# Pull-in of a tensioned membrane strip

## Problem 1. The equilibrium equation

**Lecturer:** A conducting strip is fixed at $x=\pm L/2$, at a height $g$ above a rigid flat electrode, with vacuum between them. It carries a tension $T$ per unit width, and a source holds it at a voltage $V$ relative to the electrode. Its deflection $w(x)$ is positive toward the electrode and uniform across the width. Our premises are zero bending stiffness, constant tension, small slopes, no other load, and a local parallel-plate field without fringing. Find the equilibrium equation and reduce it to one parameter.

**Student:** The capacitance per area is $C_a=\varepsilon_0/(g-w)$, so the field stores $C_aV^2/2$ per area. That grows as the gap closes. Why would the strip move toward higher energy?

**Lecturer:** Because the source belongs to the system. When $C_a$ rises by $\delta C_a$, the source gives up $V^2\delta C_a$, twice what the field gains. Together they contribute $-C_aV^2/2$. An element $dx$ also lengthens by $\tfrac12(dw/dx)^2dx$ against the tension, so the potential energy per width is

$$G=\int_{-L/2}^{L/2}\left[\frac T2\left(\frac{dw}{dx}\right)^2-\frac{\varepsilon_0V^2}{2(g-w)}\right]dx .$$

Put $\xi=x/L$ and $u=1-w/g$, and let primes denote $d/d\xi$. Then

$$G=\frac{Tg^2}{L}\int_{-1/2}^{1/2}\left(\frac{u'^2}{2}-\frac{\lambda}{u}\right)d\xi,\qquad \lambda=\frac{\varepsilon_0V^2L^2}{2Tg^3}. \tag{1}$$

The Euler–Lagrange equation is

$$u''=\frac{\lambda}{u^2},\qquad u(\pm\tfrac12)=1. \tag{2}$$

We seek solutions with $\lambda>0$ and an open gap, $u>0$.

## Problem 2. The shape

**Lecturer:** Let $m=w_{\max}/g$, and write $u_0=1-m$ for the smallest scaled gap. Integrate (2).

**Student:** You are about to put the smallest gap at midspan. A nonlinear equation can have lopsided solutions.

**Lecturer:** This one cannot. Since $u''>0$, there is a single minimum, where $u=u_0$ and $u'=0$. These initial data fix the solution uniquely, and the differential equation is unchanged by reflection about that point, so the solution is symmetric about it. Because $u$ rises monotonically on each side, the two points with $u=1$ are equally far from the minimum, which therefore lies at $\xi=0$.

Multiply (2) by $u'$ and integrate from the centre:

$$\frac{u'^2}{2}=\lambda\left(\frac1{u_0}-\frac1u\right).$$

**Student:** That leaves me with the integral of $\sqrt{u/(u-u_0)}$, and the integrand diverges at the centre.

**Lecturer:** Substitute $u=u_0\cosh^2\varphi$, giving $\varphi$ the sign of $\xi$. The first integral becomes

$$u'=\sqrt{\frac{2\lambda}{u_0}}\,\tanh\varphi . \tag{3}$$

With $du=2u_0\cosh\varphi\sinh\varphi\,d\varphi$, the factor $\sinh\varphi$ cancels in $d\xi=du/u'$, leaving $d\xi=\sqrt{u_0^3/(2\lambda)}\;2\cosh^2\varphi\,d\varphi$. Integration gives the shape in parametric form:

$$u=u_0\cosh^2\varphi,\qquad \xi=\sqrt{\frac{u_0^3}{2\lambda}}\,\bigl(\varphi+\sinh\varphi\cosh\varphi\bigr). \tag{4}$$

## Problem 3. Voltage against deflection

**Lecturer:** Impose the supports and find $\lambda$ as a function of $m$.

**Student:** I control the voltage. Shouldn't we be finding $m$ as a function of $\lambda$?

**Lecturer:** Each $m$ between 0 and 1 will give one $\lambda$, whereas one $\lambda$ can give two values of $m$. Let $\varphi=\theta$ at the support $\xi=\tfrac12$. The condition $u=1$ there gives

$$u_0=\frac1{\cosh^2\theta},\qquad m=\tanh^2\theta .$$

Setting $\xi=\tfrac12$ in (4) and squaring gives

$$\lambda=\frac{2(\theta+\sinh\theta\cosh\theta)^2}{\cosh^6\theta}. \tag{5}$$

Now insert $\theta=\operatorname{artanh}\sqrt m$, $\cosh^2\theta=1/(1-m)$ and $\sinh\theta\cosh\theta=\sqrt m/(1-m)$:

$$\boxed{\frac{\varepsilon_0V^2L^2}{2Tg^3}=2(1-m)\left[\sqrt m+(1-m)\operatorname{artanh}\sqrt m\right]^2} \tag{6}$$

**Student:** I distrust those square roots. A weak load should give a deflection proportional to $V^2$.

**Lecturer:** It does. For $m\to0$ the bracket behaves as $2\sqrt m$, so $\lambda/m\to8$. As a check, put $u=1$ on the right of (2). The solution is the parabola $u=1-\tfrac\lambda2(\tfrac14-\xi^2)$, whose central deflection is $m=\lambda/8$.

## Problem 4. The largest voltage with an equilibrium

**Lecturer:** Show that (6) has a single maximum, and locate it.

**Student:** The right side vanishes as $m\to0$ and as $m\to1$, so there is a maximum. That doesn't exclude several humps.

**Lecturer:** Use $\theta$, which increases with $m$. The derivative of $\theta+\sinh\theta\cosh\theta$ is $2\cosh^2\theta$, so (5) gives

$$\frac{d\lambda}{d\theta}=\frac{4(\theta+\sinh\theta\cosh\theta)}{\cosh^6\theta}\,H(\theta),\qquad H(\theta)=2-\sinh^2\theta-3\theta\tanh\theta . \tag{7}$$

For $\theta>0$ the prefactor is positive, while $H$ falls strictly from 2 toward $-\infty$. Hence $H$ has one positive zero, $\theta_*$. Solving $H=0$ numerically and substituting gives

- $\theta_*$ = 0.7302,
- $m_*=\tanh^2\theta_*$ = 0.388,
- $\lambda_*=\lambda(\theta_*)$ = 1.400.

There are two equilibria for $0<\lambda<\lambda_*$. They merge at $\lambda_*$, and above it there is none with an open gap.

**Student:** I get one third of the gap by a shorter route. Put the central gap into the right side of (2). The parabola then gives $\lambda=8m(1-m)^2$, with maximum $32/27$ at $m=1/3$.

**Lecturer:** You have applied the largest pressure on the strip to the whole span, although the gap widens toward the supports. Since $V\propto\sqrt\lambda$, your limiting voltage is 8.0 % below the one from (6).

Your estimate and the exact result rise together at small deflection, but yours turns over earlier and lower, at $m=1/3$ and $\lambda$ = 1.185, against $m_*$ = 0.388 and $\lambda_*$ = 1.400. The curves show the load $\lambda$ that holds the strip in equilibrium at a central deflection $m$, from $8m(1-m)^2$ and from (6). A fixed voltage is a horizontal line, which cuts the exact curve twice for $0<\lambda<\lambda_*$ and misses it above $\lambda_*$.

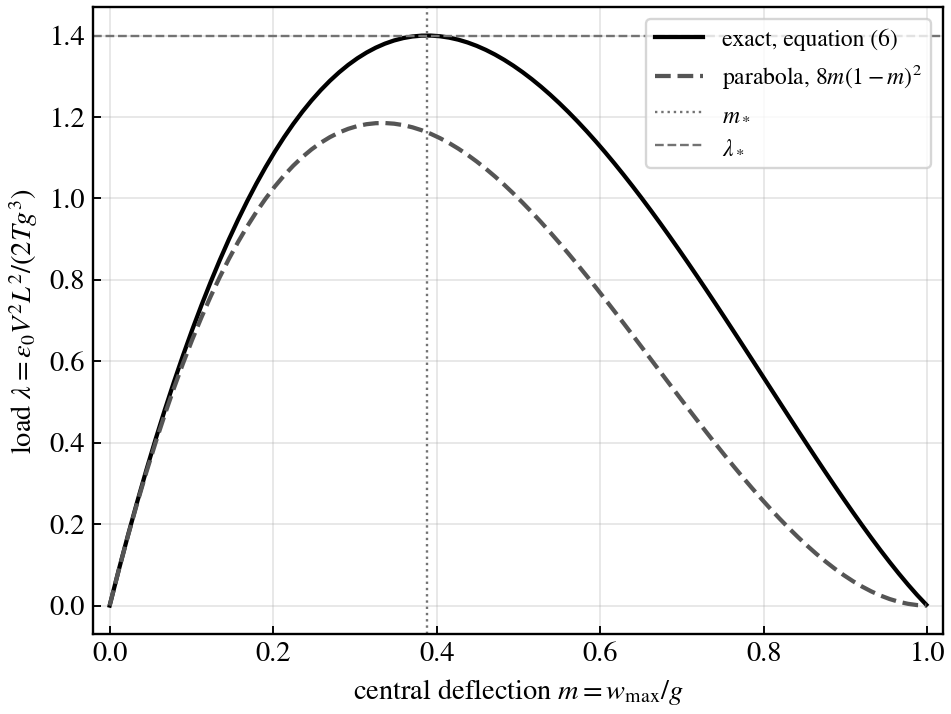

## Problem 5. Stability and pull-in

**Lecturer:** Decide which of the two equilibria is stable.

**Student:** Yes, because so far we have counted solutions. The strip could lose stability to some other shape before it reaches the maximum.

**Lecturer:** Then we test every displacement $v(\xi)$ that vanishes at the supports. Replacing $u$ by $u+v$ in (1) at fixed voltage changes $G$, at second order, by $(Tg^2/2L)\,Q[v]$, where

$$Q[v]=\int_{-1/2}^{1/2}\left(v'^2-qv^2\right)d\xi,\qquad q=\frac{2\lambda}{u^3}>0 .$$

We call an equilibrium stable if $Q>0$ for every nonzero $v$, and unstable if some $v$ gives $Q<0$.

Consider the function $\eta=2u-3\xi u'$. Differentiating twice and using (2) gives

$$\eta''=-4u''-3\xi u'''=-\frac{4\lambda}{u^2}+\frac{6\lambda\xi u'}{u^3}=-q\eta .$$

Inserting (3) and (4) into its definition gives

$$\eta=u_0\left(2-\sinh^2\varphi-3\varphi\tanh\varphi\right)=u_0H(\varphi),$$

with the same function $H$ as in (7).

**Student:** But $\eta$ doesn't vanish at the supports unless $\theta=\theta_*$. It isn't an allowed displacement.

**Lecturer:** We build the displacements from it. For $\theta<\theta_*$, $\eta$ is positive over the whole span, so any allowed $v$ can be written as $\eta f$, with $f=0$ at the supports. From $\eta''=-q\eta$ follows

$$v'^2-qv^2=\eta^2f'^2+(\eta\eta'f^2)' .$$

The last term integrates to zero, so $Q=\int\eta^2f'^2\,d\xi$, which is positive for every nonzero $v$. The branch $m<m_*$ is stable.

For $\theta>\theta_*$, the value at the supports, $\eta_e=u_0H(\theta)$, is negative. Choose $v=\eta-\eta_e$. It vanishes at the supports and is positive between them, because $H$ falls with $|\varphi|$. It obeys $v''+qv=-q\eta_e$, so integration by parts gives

$$Q=-\int_{-1/2}^{1/2} v\,(v''+qv)\,d\xi=\eta_e\int_{-1/2}^{1/2} qv\,d\xi<0 .$$

The branch $m>m_*$ is unstable.

When the voltage rises quasi-statically from zero, the strip therefore follows the stable branch up to $m_*$, beyond which no equilibrium with an open gap remains. This is pull-in, and it occurs at

$$V_{\mathrm{PI}}=\sqrt{\frac{2\lambda_*Tg^3}{\varepsilon_0L^2}},\qquad w_{\max}=m_*g . \tag{8}$$

## Problem 6. A metallised polyimide strip

**Lecturer:** A metallised polyimide strip spans 1 mm across a vacuum gap of 3 µm, with its metal facing the electrode. We model it under the premises of Problem 1 with assumed parameters, so the results belong to this model. The polyimide has thickness $t_p$ = 2 µm and tensile stress $\sigma_p$ = 20 MPa. The metal has thickness $t_m$ = 50 nm and tensile stress $\sigma_m$ = 100 MPa. Find the pull-in point and the equilibria at 15 V. Then find the tension that stretching would add at pull-in, and the pull-in voltage with the film turned over.

**Student:** There are two stresses, and our equation has room for one tension.

**Lecturer:** The layers share one deflection, so their forces per width add: $T=\sigma_pt_p+\sigma_mt_m$ = 45 N/m. Equation (8) gives $V_{\mathrm{PI}}$ = **19.6 V**, at a central deflection of **1.17 µm**.

At 15 V, equation (1) gives $\lambda$ = 0.820. The two roots of (6) are $m$ = 0.129 and $m$ = 0.715. The stable equilibrium has a central deflection of 0.386 µm, and the unstable one has 2.14 µm.

**Student:** A deflected strip is longer than a flat one, yet you have held its tension constant. How much tension did you leave out?

**Lecturer:** Calculate it for our shape. The mean added strain is $e=\tfrac12(g/L)^2\int u'^2d\xi$ over the span. By (3) and (4), $u'^2d\xi=2\sqrt{2\lambda u_0}\,\sinh^2\varphi\,d\varphi$, so

$$e=\left(\frac gL\right)^2\sqrt{2\lambda u_0}\,\bigl(\sinh\theta\cosh\theta-\theta\bigr).$$

At pull-in this is 3.4 × 10⁻⁶. With an assumed stretching stiffness per width of $K$ = 10000 N/m, the added tension is $Ke$ = 0.034 N/m, less than a thousandth of $T$.

**Student:** And why should turning the film over matter? The tension and the vacuum gap stay the same.

**Lecturer:** The polyimide then lies in the field. Treat it as an uncharged insulator with an assumed relative permittivity $\varepsilon_r$ = 3.5. Film and gap are capacitors in series:

$$C_a=\frac{\varepsilon_0}{g-w+t_p/\varepsilon_r}.$$

The energy keeps its form with $g$ replaced by $g_e=g+t_p/\varepsilon_r$ = 3.57 µm. Equations (6) and (8) therefore hold with $g_e$, provided the film has not touched the electrode. The central deflection at pull-in is $m_*g_e$ = 1.39 µm, smaller than the vacuum gap, so that condition is met. The pull-in voltage rises by the factor $(g_e/g)^{3/2}$ = 1.30, to **25.5 V**.